# Diffusive smoothing of pattern-density depletion

Memory blocks and logic blocks alternate along a wafer during tungsten chemical vapour deposition from WF$_6$ and H$_2$. The memory blocks contain more hole sidewall, so they offer more reactive area and consume more WF$_6$ per unit of wafer. The gas above them is depleted, and diffusion from the neighbouring logic blocks refills part of the deficit. This guide derives how much of the deficit remains. At each **Predict** prompt, cover the lines below and write your own answer first.

## 1. The model and the claim

Let $x$ run along the wafer, across the blocks, and let $z$ point from the wafer into the gas. Nothing varies along the third direction. The premises are:

- **Reactive area.** $A(x)$ is the true reacting area per unit of projected wafer area, averaged over many holes. The averaging window is short compared with both the pattern period and the layer thickness $d$. Then
$$A(x)=A_0+A_1\cos qx,\qquad A_0>0,\quad q>0,\quad |A_1|\ll A_0 .$$
- **Transport.** WF$_6$ is dilute and crosses a stagnant, isothermal layer $0<z<d$ by steady diffusion with constant coefficient $D$. It does not react in the gas.
- **Supply.** At $z=d$ the concentration is held at $c_b$.
- **Surface reaction.** Each unit of true area consumes WF$_6$ at the rate $kc$, where $k>0$ is a constant velocity. All the area at one $x$, including the hole walls, sees the concentration $c(x,0)$. The holes are shallow compared with $d$, so the wafer is represented by the plane $z=0$.

The flux towards the wafer is $D\,\partial c/\partial z$. The problem is therefore
$$\frac{\partial^2c}{\partial x^2}+\frac{\partial^2c}{\partial z^2}=0,\qquad c(x,d)=c_b,\qquad D\left.\frac{\partial c}{\partial z}\right|_{z=0}=kA(x)\,c(x,0).$$

We seek the solution with the period of the pattern. Write the surface concentration as $c(x,0)=c_0+a\cos qx$ to first order in $A_1$. The claim is

$$\boxed{\,a=-\frac{kA_1c_0}{kA_0+Dq\coth(qd)}\,}$$

Here $c_0$ is the mean surface concentration at this order, which equals its value for a uniform wafer with $A=A_0$.

**Predict.** For $A_1>0$, where is the surface concentration lowest?

At $x=0$, where the reactive area is greatest. The negative sign of $a$ expresses this.

## 2. First derivation: one harmonic across the layer

This route solves the differential equation for the disturbance.

### Step 1: the uniform wafer

Set $A_1=0$. The concentration then depends on $z$ alone and is linear:
$$\bar c(z)=c_0+(c_b-c_0)\frac zd .$$

**Predict.** Which balance fixes $c_0$?

The diffusive supply equals the surface consumption:
$$\frac{D}{d}(c_b-c_0)=kA_0c_0
\quad\Longrightarrow\quad
c_0=\frac{c_b}{1+kA_0d/D}.$$

### Step 2: linearise the surface condition

Now write $c=\bar c(z)+u(x,z)$, with $u$ of first order in $A_1$. The wafer condition becomes
$$D\bar c'(0)+D\left.\frac{\partial u}{\partial z}\right|_0
=k(A_0+A_1\cos qx)\,[c_0+u(x,0)].$$

**Predict.** Which terms cancel, and which term is dropped?

The uniform terms cancel by Step 1. The product $kA_1\cos(qx)\,u(x,0)$ is of second order and is dropped. What remains is
$$D\left.\frac{\partial u}{\partial z}\right|_0
=kA_0u(x,0)+kA_1c_0\cos qx. \tag{1}$$

The two terms on the right have separate meanings. The second is the extra consumption by the extra area at the old concentration. The first is the change in consumption by the mean area because the concentration has changed.

### Step 3: solve through the depth

The forcing in (1) contains the single harmonic $\cos qx$, so try $u=f(z)\cos qx$. Laplace's equation gives
$$f''=q^2f .$$
The supply plane fixes the total concentration, so $f(d)=0$. With $f(0)=a$,
$$f(z)=a\,\frac{\sinh[q(d-z)]}{\sinh(qd)} .$$

**Predict.** What is the sign of $f'(0)/a$?

It is negative, because the disturbance shrinks in magnitude towards the supply plane:
$$f'(0)=-aq\coth(qd).$$

### Step 4: close the balance

Insert $f(0)$ and $f'(0)$ into (1) and divide by $\cos qx$:
$$-Dq\coth(qd)\,a=kA_0a+kA_1c_0 .$$
Collecting the terms in $a$ gives
$$a=-\frac{kA_1c_0}{kA_0+Dq\coth(qd)} .$$

### Step 5: exclude other first-order terms

Could $u$ also contain a sine, another harmonic or a change of the mean? Any such component has no forcing in (1). Its surface amplitude $b$ obeys
$$(kA_0+\Lambda)\,b=0,$$
where $\Lambda=Dp\coth(pd)$ for a component of wavenumber $p>0$, and $\Lambda=D/d$ for the mean. Both terms in the bracket are positive, so $b=0$. The mean therefore keeps its uniform value $c_0$ to first order, which completes the first derivation.

## 3. Second derivation: add the footprints of line sinks

This route begins with a different question. If one narrow line on the wafer removes WF$_6$, how far along the surface does its deficit reach? The pattern is then a superposition of such lines.

### Step 1: the footprint of one sink

Let a line at $x=0$, $z=0$ remove one unit of WF$_6$ per unit time and unit length. The rest of the wafer is inert. Let $g(x,z)$ be the resulting deficit below $c_b$.

**Predict.** Which conditions must $g$ meet?

It must satisfy Laplace's equation in the layer, vanish at $z=d$ and as $|x|\to\infty$, have zero normal slope on the inert wafer, and carry unit flux at the line. The function
$$g(x,z)=-\frac1{\pi D}\ln\left|\tanh\frac{\pi(x+iz)}{4d}\right|$$
meets all of them:

- The hyperbolic tangent is analytic and has no zero or pole inside the layer, so the logarithm of its modulus is harmonic there.
- At $z=d$ its argument is $s+i\pi/4$ with $s=\pi x/(4d)$. Here
$$\tanh(s+i\pi/4)=\frac{\sinh s+i\cosh s}{\cosh s+i\sinh s},$$
whose numerator and denominator have equal moduli. Hence $g=0$.
- Changing $z$ to $-z$ conjugates the hyperbolic tangent and leaves its modulus unchanged. Hence $\partial g/\partial z=0$ on $z=0$ away from the line.
- Near the line, $g$ equals $-(\pi D)^{-1}\ln r$ plus a smooth function, with $r$ the distance from the line. The flux through a small half circle is $\pi r\,D/(\pi Dr)=1$.
- As $|x|\to\infty$ the hyperbolic tangent tends to $\pm1$, so $g\to0$.

On the wafer the footprint is
$$G(x)=g(x,0)=-\frac1{\pi D}\ln\tanh\frac{\pi|x|}{4d}.$$

### Step 2: from one line to a whole wafer

Let $J(x)$ be the WF$_6$ consumption per projected area. Superposition gives
$$c(x,0)=c_b-\int_{-\infty}^{\infty}G(x-x')J(x')\,dx'. \tag{2}$$

Is this the required periodic solution for the given $J$? Suppose two periodic solutions share $J$ and $c_b$, and let $e$ be their difference. Then $e=0$ at the top and $\partial e/\partial z=0$ at the wafer. Green's first identity over one period gives $\int|\nabla e|^2\,dx\,dz=0$. Thus $e$ is constant, and the top condition makes it zero.

### Step 3: how a footprint filters a cosine

$G$ is even, so its convolution with $\cos qx$ is $\widehat G(q)\cos qx$, where
$$\widehat G(q)=\int_{-\infty}^{\infty}G(x)\cos(qx)\,dx .$$

**Predict.** How can the logarithm be made easy to integrate?

Expand it in exponentials. For $s>0$,
$$-\ln\tanh s=\ln\frac{1+e^{-2s}}{1-e^{-2s}}
=2\sum_{m=1,3,5,\dots}\frac{e^{-2ms}}m .$$
Put $s=\pi|x|/(4d)$ and $\beta_m=m\pi/(2d)$. Each term then uses
$$\int_{-\infty}^{\infty}e^{-\beta_m|x|}\cos(qx)\,dx
=\frac{2\beta_m}{\beta_m^2+q^2}.$$
The integrals of the absolute terms are proportional to $1/m^2$ and have a finite sum, so integration term by term is allowed:
$$\widehat G(q)=\frac2{\pi D}\sum_{m\ \mathrm{odd}}\frac1m\,
\frac{2\beta_m}{\beta_m^2+q^2}
=\frac2{Dd}\sum_{m\ \mathrm{odd}}\frac1{q^2+(m\pi/2d)^2}.$$

To sum this, take the logarithmic derivative of the product
$$\cosh y=\prod_{m\ \mathrm{odd}}\left(1+\frac{4y^2}{m^2\pi^2}\right),$$
with $m$ running over the positive odd integers. The result is
$$\tanh y=\sum_{m\ \mathrm{odd}}\frac{2y}{y^2+(m\pi/2)^2}.$$
With $y=qd$,
$$\widehat G(q)=\frac{\tanh(qd)}{Dq},\qquad \widehat G(0)=\frac dD .$$
The second value is the limit $q\to0$.

### Step 4: let the reaction respond

The consumption is not prescribed. It depends on the concentration that it produces. To first order,
$$J=k(A_0+A_1\cos qx)(c_0+a\cos qx)
\simeq kA_0c_0+k(A_0a+A_1c_0)\cos qx .$$

**Predict.** What does (2) give for the mean and for the cosine?

$$c_0=c_b-\frac dD\,kA_0c_0,\qquad
a=-\widehat G(q)\,k(A_0a+A_1c_0).$$
The first equation returns the uniform-wafer value of $c_0$. The second gives
$$a=-\frac{kA_1c_0\,\widehat G(q)}{1+kA_0\widehat G(q)}
=-\frac{kA_1c_0}{kA_0+1/\widehat G(q)} .$$
Since $1/\widehat G(q)=Dq\coth(qd)$, this is the boxed result.

## 4. What each route assumes

Both routes use the premises of Section 1: steady diffusion in a flat stagnant layer, constant $D$, fixed $c_b$, first-order surface kinetics, an averaged reactive area and small $A_1$. They use these premises at different places.

| | First route | Second route |
|---|---|---|
| Object solved for | Disturbance of one wavenumber | Deficit from one line sink |
| Use of constant $D$ and flat planes | Reduces the field to $f''=q^2f$ | Permits the explicit harmonic footprint |
| Use of linear transport | Splits the field into mean and disturbance | Adds the footprints of all sinks |
| Use of periodicity | Selects the harmonics | Selects the harmonics and secures uniqueness for given $J$ |
| Use of small $A_1$ | Linearises the wafer condition | Linearises the consumption after the footprint is known |
| Mathematical input | Solution of an ordinary differential equation | Analytic function, exponential series and product for $\cosh y$ |

Equation (2) itself does not require small $A_1$ or first-order kinetics. Those premises enter the second route in its Step 4.

## 5. Read the result as a competition

Define the lateral and vertical transfer velocity
$$\Lambda(q)=Dq\coth(qd).$$
The relative amplitude is then
$$\frac a{c_0}=-\frac{kA_1}{kA_0+\Lambda(q)} .$$

**Predict.** Does a shorter pattern period strengthen or weaken the depletion contrast?

It weakens it. With $y=qd$,
$$\frac{d}{dy}(y\coth y)=\frac{\sinh y\cosh y-y}{\sinh^2y}>0
\qquad(y>0),$$
so $\Lambda$ rises with $q$. Two limits show the mechanism:

- For $qd\to0$, $\Lambda\to D/d$. Each region is supplied from directly above.
- For $qd\to\infty$, $\Lambda/(Dq)\to1$. Exchange between neighbouring regions sets the transfer velocity, and $d$ drops out of it.

Measure the smoothing by the amplitude relative to its long-period limit, at fixed $A_1$:
$$S(q)=\frac{kA_0+D/d}{kA_0+Dq\coth(qd)} .$$

Now compare film thickness with total consumption. In the reaction WF$_6$ + 3H$_2$ → W + 6HF, each consumed WF$_6$ supplies one tungsten atom. At fixed film density, the growth rate normal to the surface is proportional to $kc$, so its relative variation is $a/c_0$. The consumption per projected area also contains $A$, and its relative amplitude is
$$\frac{A_1}{A_0}+\frac a{c_0}
=\frac{A_1}{A_0}\,\frac{\Lambda}{kA_0+\Lambda}.$$

Thus, for $A_1>0$, the dense region grows a thinner film while it consumes more WF$_6$ in total.

## 6. Work through memory and logic blocks

Take equal blocks, each 5 mm wide, with a memory block centred at $x=0$. The model parameters are all assumed: $D=$ 100 cm²/s, $d=$ 5 mm, $k=$ 50 cm/s, $A_0=$ 2, and a density step of $B=$ 0.2 on either side of the mean. Memory has $A_0+B$ and logic has $A_0-B$. The numbers below belong to this model.

**Predict.** The blocks form a square wave. How can a result for one cosine be used?

The first-order problem is linear in the density variation, so the responses to its harmonics add. With $q_1=\pi/w$, where $w$ is the block width,
$$A(x)=A_0+\sum_{n=1,3,5,\dots}\frac{4B}{\pi n}\sin\frac{n\pi}2\,\cos(nq_1x).$$

The fundamental has $A_1=4B/\pi=$ 0.255. Its relative concentration amplitude has magnitude 1.74%. The same $A_1$ at very long period would give 4.24%. The smoothing factor depends on the period as follows:

| Period (mm) | $S$ |
|---|---|
| 100 | 0.979 |
| 10 | 0.411 |
| 1 | 0.0470 |

At the memory centre, the full square wave gives the relative deficit
$$\delta=\frac4\pi\sum_{n=1,3,5,\dots}
\frac{(-1)^{(n-1)/2}}n\,
\frac{kB}{kA_0+Dnq_1\coth(nq_1d)} .$$

**Predict.** Is $\delta$ larger or smaller than the contribution of the fundamental?

Smaller. The terms alternate in sign and decrease in magnitude, so their sum lies below the first term. Here $\delta=$ 1.58%. The logic centre has an equal excess, so the centre-to-centre difference in growth rate is 3.16% of the mean-density rate $kc_0$ per unit of true area, up to the constant factor that converts consumption to thickness.

### Check the linear step

For a single cosine of finite $A_1$, write $c(x,0)=\sum_n c_n\cos(nqx)$ and set $H=kd/D$, $\lambda_0=1$ and $\lambda_n=nqd\coth(nqd)$ for $n\ge1$. Keeping the product that was dropped gives
$$(1+HA_0)c_0+\tfrac12HA_1c_1=c_b,$$
$$(\lambda_1+HA_0)c_1+HA_1\left(c_0+\tfrac12c_2\right)=0,$$
$$(\lambda_n+HA_0)c_n+\tfrac12HA_1(c_{n-1}+c_{n+1})=0\qquad(n\ge2).$$
In this check $c_0$ is the mean at finite $A_1$. Truncate after $n=3$ and use the fundamental of the block pattern. The ratio $c_1/c_0$ then differs from the boxed formula by 0.0041% of its value.

### Two final predictions

**1. Let $k\to\infty$ at fixed $q$, $d$, $D$ and $A_0$. What happens to the relative amplitude?**

It tends to $-A_1/A_0$. The first-order variation of consumption per projected area then vanishes, because the lower concentration offsets the greater area.

**2. Keep the densities and halve every block width. What happens to the fundamental contrast?**

The wavenumber doubles and $\Lambda$ rises, so the contrast falls. In this model its magnitude becomes 0.939%.

The relative amplitude $|a|/c_0$ of the fundamental is plotted against the pattern period, with $A_1=$ 0.255, $A_0=$ 2, $k=$ 50 cm/s, $D=$ 100 cm²/s and $d=$ 5 mm held fixed. At short periods it follows the lateral-exchange limit $\Lambda=Dq$, and at long periods it approaches the value for supply from directly above, $\Lambda=D/d$. The two limits cross at $qd=1$, a period of 31.4 mm, where the full result lies below both.

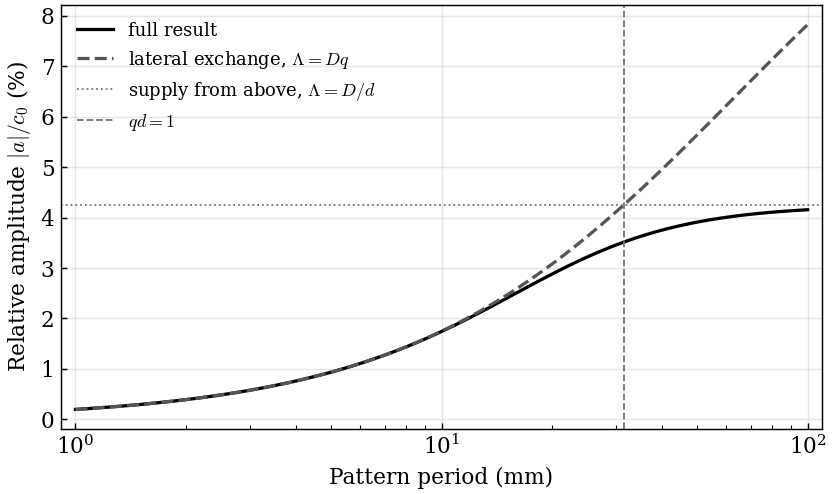

